\section*{Composition modulation over a rough alloy surface}

\subsection*{Premises and conventions}

Two metals A and B deposit together on a surface with the profile
\begin{equation}
y=h(x)=b\cos\theta,\qquad \theta=kx,\qquad k>0,\quad 0<b<d .
\label{eq:profile}
\end{equation}
The $y$ axis points from the metal into the electrolyte, so $\theta=0$ is a peak of the metal and $\theta=\pi$ a trough. Nothing varies in the third direction. The derivation rests on four premises.

\begin{enumerate}
\item The diffusion layer of A fills $h(x)<y<d$. Its outer edge $y=d$ is flat, and since $h$ averages to zero, $d$ is the mean layer thickness.
\item Within the layer A moves by stationary diffusion with a constant diffusivity $D$. Migration, convection, homogeneous reactions and the motion of the surface are left out of the transport equation.
\item A is diffusion limited: its concentration $c$ is zero on the metal. At $y=d$ it has the uniform value $C$.
\item B deposits at the molar rate $N_B>0$ per unit of true surface area, the same at every point. All arriving A is incorporated, and the deposit consists of A and B.
\end{enumerate}

The rate $N_A$ is likewise counted per unit of true area and is positive towards the metal. The mole fraction
\begin{equation}
x_A=\frac{N_A}{N_A+N_B}
\label{eq:xdef}
\end{equation}
describes the metal laid down at the instant when the surface has the profile (\ref{eq:profile}).

\subsection*{The diffusion problem}

With $u=c/C$, premises 2 and 3 give
\begin{equation}
\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}=0,\qquad
u(x,h(x))=0,\qquad u(x,d)=1 ,
\label{eq:problem}
\end{equation}
where $u$ has the period $2\pi/k$ in $x$. The solution is expanded in powers of $b$ at fixed $k$ and $d$:
\begin{equation}
u=u_0+b\,u_1+b^2u_2+O(b^3).
\label{eq:series}
\end{equation}
Laplace's equation is linear, so each $u_n$ satisfies it. The condition at $y=d$ gives $u_0=1$ and $u_1=u_2=0$ there.

The condition on the metal is transferred to $y=0$ by a Taylor expansion in $h=b\cos\theta$. Collecting equal powers of $b$ gives, at $y=0$,
\begin{align}
u_0&=0,\label{eq:bc0}\\
u_1+\cos\theta\,\frac{\partial u_0}{\partial y}&=0,\label{eq:bc1}\\
u_2+\cos\theta\,\frac{\partial u_1}{\partial y}
+\frac{\cos^2\theta}{2}\frac{\partial^2u_0}{\partial y^2}&=0.\label{eq:bc2}
\end{align}

Each of these problems on the strip $0<y<d$ has one periodic solution. Indeed, the difference $w$ of two solutions is harmonic, periodic and zero on both edges. Multiplying Laplace's equation for $w$ by $w$ and integrating by parts over one period gives
\begin{equation}
\int_0^d\!\int_0^{2\pi/k}|\nabla w|^2\,dx\,dy=0 .
\end{equation}
Thus $w$ is constant, and its edge value makes it zero. A function that meets the equation and the edge conditions is therefore the required solution.

\subsection*{Zeroth and first order}

At zeroth order the solution is
\begin{equation}
u_0=\frac{y}{d}.
\label{eq:u0}
\end{equation}
Equation (\ref{eq:bc1}) then reads $u_1(x,0)=-\cos\theta/d$. The trial form $u_1=f(y)\cos\theta$ turns Laplace's equation into
\begin{equation}
f''=k^2f,\qquad f(0)=-\frac1d,\qquad f(d)=0 .
\end{equation}
The combination of exponentials that vanishes at $y=d$ is proportional to $\sinh k(d-y)$. The value at $y=0$ fixes its factor:
\begin{equation}
u_1=-\frac{1}{d}\,\frac{\sinh k(d-y)}{\sinh kd}\,\cos\theta .
\label{eq:u1}
\end{equation}
Its derivative at $y=0$ is
\begin{equation}
\left.\frac{\partial u_1}{\partial y}\right|_{y=0}=\frac{\kappa}{d}\cos\theta,
\qquad \kappa=k\coth kd .
\label{eq:kappa}
\end{equation}

\subsection*{From concentration to deposition rate}

The unit normal into the electrolyte is $(-h',1)/\sqrt{1+h'^2}$, with $h'=dh/dx$. By Fick's law the rate towards the metal is
\begin{equation}
N_A=DC\,\frac{-h'\,\partial_xu+\partial_yu}{\sqrt{1+h'^2}}\Bigg|_{y=h}.
\label{eq:normal}
\end{equation}
Since $u$ is zero all along the surface, its derivative along the surface vanishes: $\partial_xu+h'\partial_yu=0$. Eliminating $\partial_xu$ gives
\begin{equation}
N_A=DC\,\sqrt{1+h'^2}\;\partial_yu\big|_{y=h}.
\label{eq:rate}
\end{equation}
The square root differs from 1 at order $b^2$. Because $\partial_yu_0=1/d$ does not depend on $y$, moving the point of evaluation from $y=0$ to $y=h$ adds no first-order term. Equations (\ref{eq:u0}) and (\ref{eq:kappa}) therefore give
\begin{equation}
N_A=N_{A0}\left[1+\kappa b\cos\theta+O(b^2)\right],\qquad
N_{A0}=\frac{DC}{d}.
\label{eq:NA}
\end{equation}
Peaks receive more A than troughs.

\subsection*{From deposition rate to composition}

Let $e=N_A/N_{A0}-1$ be the relative change of the rate of A, and let
\begin{equation}
x_0=\frac{N_{A0}}{N_{A0}+N_B}
\label{eq:x0}
\end{equation}
be the composition on a flat surface. Dividing numerator and denominator of (\ref{eq:xdef}) by $N_{A0}+N_B$ gives
\begin{equation}
x_A=\frac{x_0(1+e)}{1+x_0e},\qquad
x_A-x_0=x_0(1-x_0)\,\frac{e}{1+x_0e}.
\label{eq:exactx}
\end{equation}
To first order in $b$ the denominator is 1, and with (\ref{eq:NA})
\begin{equation}
\boxed{\;\delta x_A=x_0(1-x_0)\,b\,k\coth(kd)\,\cos(kx)\;}
\label{eq:result}
\end{equation}
The factor in front of the cosine is positive, so peaks are richer in A and troughs are poorer. The cosine averages to zero, so $x_0$ is also the mean composition to this order.

\subsection*{The small parameter and its two limits}

The relative change of the rate has the amplitude $\kappa b$. To bound it, put $z=kd>0$, so that $\kappa d=z\coth z$. Differentiation gives
\begin{equation}
\frac{d}{dz}(z\coth z)=\frac{\sinh 2z-2z}{2\sinh^2z}>0 .
\label{eq:monotone}
\end{equation}
As $z\coth z\to1$ for $z\to0$, it follows that $\kappa>1/d$. Also $\coth z>1$, so $\kappa>k$. For an upper bound,
\begin{equation}
z\coth z-z=\frac{2z}{e^{2z}-1}<1,
\end{equation}
because $e^{2z}>1+2z$. Together,
\begin{equation}
\max\left(kb,\frac bd\right)<\kappa b<kb+\frac bd .
\label{eq:bounds}
\end{equation}
Hence $\kappa b\ll1$ is equivalent to the pair of conditions $kb\ll1$ and $b\ll d$.

For $kd\ll1$ the amplitude of $\delta x_A$ tends to $x_0(1-x_0)b/d$. This is the result of one-dimensional diffusion across the local thickness $d-h$. For $kd\gg1$ it tends to $x_0(1-x_0)kb$, which contains $d$ through $x_0$ alone. By (\ref{eq:monotone}), at fixed $x_0$, $b$ and $d$ the amplitude increases with $k$.

Where does the amplitude pass from one limit to the other? The figure shows the amplitude of $\delta x_A$ in units of $x_0(1-x_0)b/d$, which is $\kappa d$, against $kd$ at fixed $x_0$, $b$ and $d$, together with both limits. The limits cross at $kd=1$, where the full first-order amplitude is 1.31 times their common value, and on either side the curve approaches the larger of the two from above.

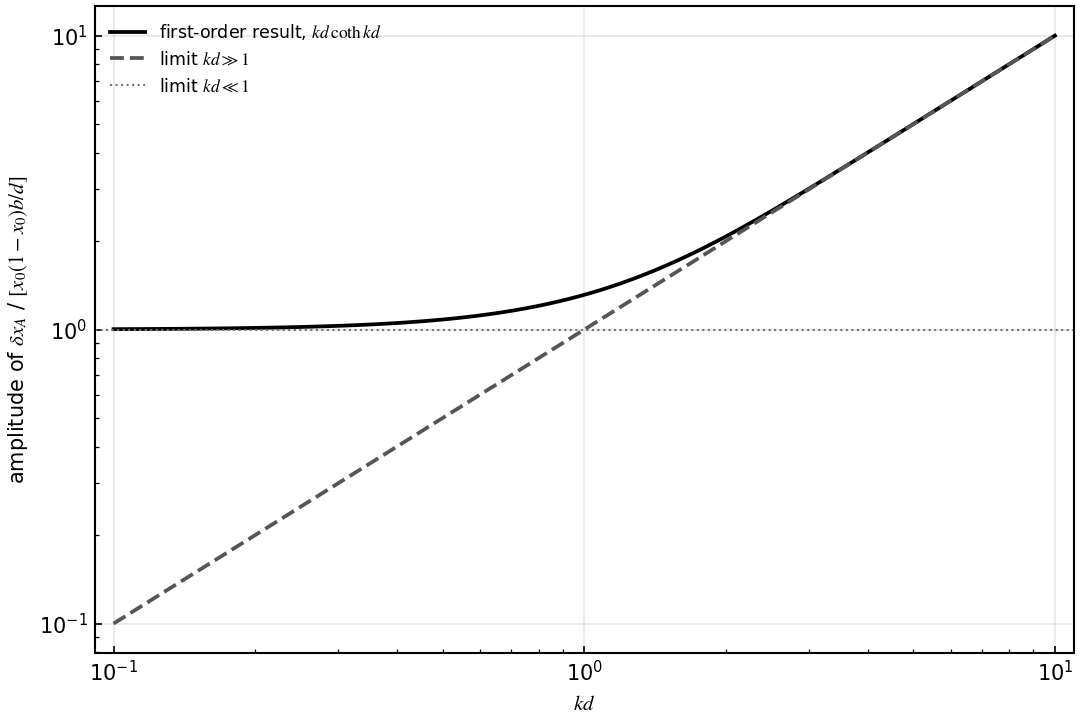

\subsection*{The second-order term}

The next term gives the leading correction to (\ref{eq:result}). Since $\partial_y^2u_0=0$, equations (\ref{eq:bc2}) and (\ref{eq:kappa}) give
\begin{equation}
u_2(x,0)=-\frac{\kappa}{d}\cos^2\theta=-\frac{\kappa}{2d}(1+\cos2\theta).
\end{equation}
The constant part continues into the strip linearly and the part in $\cos2\theta$ as in (\ref{eq:u1}), with $2k$ in place of $k$:
\begin{equation}
u_2=-\frac{\kappa}{2d}\left[1-\frac yd+\frac{\sinh2k(d-y)}{\sinh2kd}\cos2\theta\right].
\label{eq:u2}
\end{equation}
Three terms of order $b^2$ enter (\ref{eq:rate}). They come from $\partial_yu_2$ at $y=0$, from the shift of $\partial_yu_1$ to $y=h$, and from the square root. In units of $b^2/d$ they are
\begin{equation}
\frac{\kappa}{2}\left[\frac1d+2k\coth(2kd)\cos2\theta\right],\qquad
-k^2\cos^2\theta,\qquad \frac{k^2}{2}\sin^2\theta .
\end{equation}
The second follows from $\partial_y^2u_1=k^2u_1$, and the third from $h'^2=k^2b^2\sin^2\theta$. The identity $2\coth z\coth2z=\coth^2z+1$ turns the product $\kappa k\coth2kd$ into $(\kappa^2+k^2)/2$. The sum of the three terms is then
\begin{equation}
g=\frac{\kappa}{2d}-\frac{k^2}{4}+\left(\frac{\kappa^2}{2}-\frac{k^2}{4}\right)\cos2\theta ,
\label{eq:g}
\end{equation}
so that $e=\kappa b\cos\theta+g\,b^2+O(b^3)$. Expanding (\ref{eq:exactx}) to second order gives
\begin{equation}
x_A-x_0=x_0(1-x_0)\left[\kappa b\cos\theta+\left(g-x_0\kappa^2\cos^2\theta\right)b^2\right]+O(b^3).
\label{eq:second}
\end{equation}
At peaks and troughs alike $\cos2\theta=\cos^2\theta=1$, and the coefficient of $b^2$ inside the square bracket is
\begin{equation}
P=\frac{\kappa}{2d}+\left(\frac12-x_0\right)\kappa^2-\frac{k^2}{2}.
\label{eq:P}
\end{equation}
Half the difference between peak and trough is therefore free of a second-order term:
\begin{equation}
\frac{x_A(\theta=0)-x_A(\theta=\pi)}{2}=x_0(1-x_0)\,\kappa b+O(b^3).
\label{eq:half}
\end{equation}

\subsection*{Illustration: bismuth over a tin--bismuth solder surface}

In this model of solder plating, A is bismuth and B is tin. Bismuth is diffusion limited, and tin deposits from the divalent ion with a uniform partial current density $i_B$, so that $N_B=i_B/(2F)$, where $F$ is the Faraday constant. All inputs are assumed parameters of the model:

\begin{itemize}
\item wavelength $2\pi/k$: 200 $\mu$m;
\item amplitude $b$: 2 $\mu$m;
\item mean layer thickness $d$: 50 $\mu$m;
\item diffusivity $D$ of the bismuth species: 500 $\mu$m$^2$/s;
\item bismuth concentration $C$: 10 mol/m$^3$;
\item tin partial current density $i_B$: 200 A/m$^2$.
\end{itemize}

The flat-surface rates are $N_{A0}=DC/d$, which is 1.00 × 10⁻⁴ mol/(m$^2$\,s), and $N_B$, which is 0.00104 mol/(m$^2$\,s). Equation (\ref{eq:x0}) gives a bismuth content $x_0$ of 8.80 at.\%.

The geometry gives $kb$ = 0.0628, $b/d$ = 0.0400 and $kd$ = 1.57, hence $\coth kd$ = 1.09 and $\kappa b$ = 0.0685. The last value is below one tenth. From (\ref{eq:result}) the amplitude of the bismuth variation is 0.550 at.\%. To first order the deposit contains 9.35 at.\% bismuth at the peaks and 8.25 at.\% in the troughs.

The second-order term $x_0(1-x_0)Pb^2$ shifts both of these values by 0.0107 at.\%, which is less than one twentieth of the first-order amplitude. By (\ref{eq:half}) it leaves half the peak-to-trough difference unchanged. In this model the peaks of the solder surface are thus richer in bismuth than the troughs by 1.10 at.\%, up to terms of order $b^3$.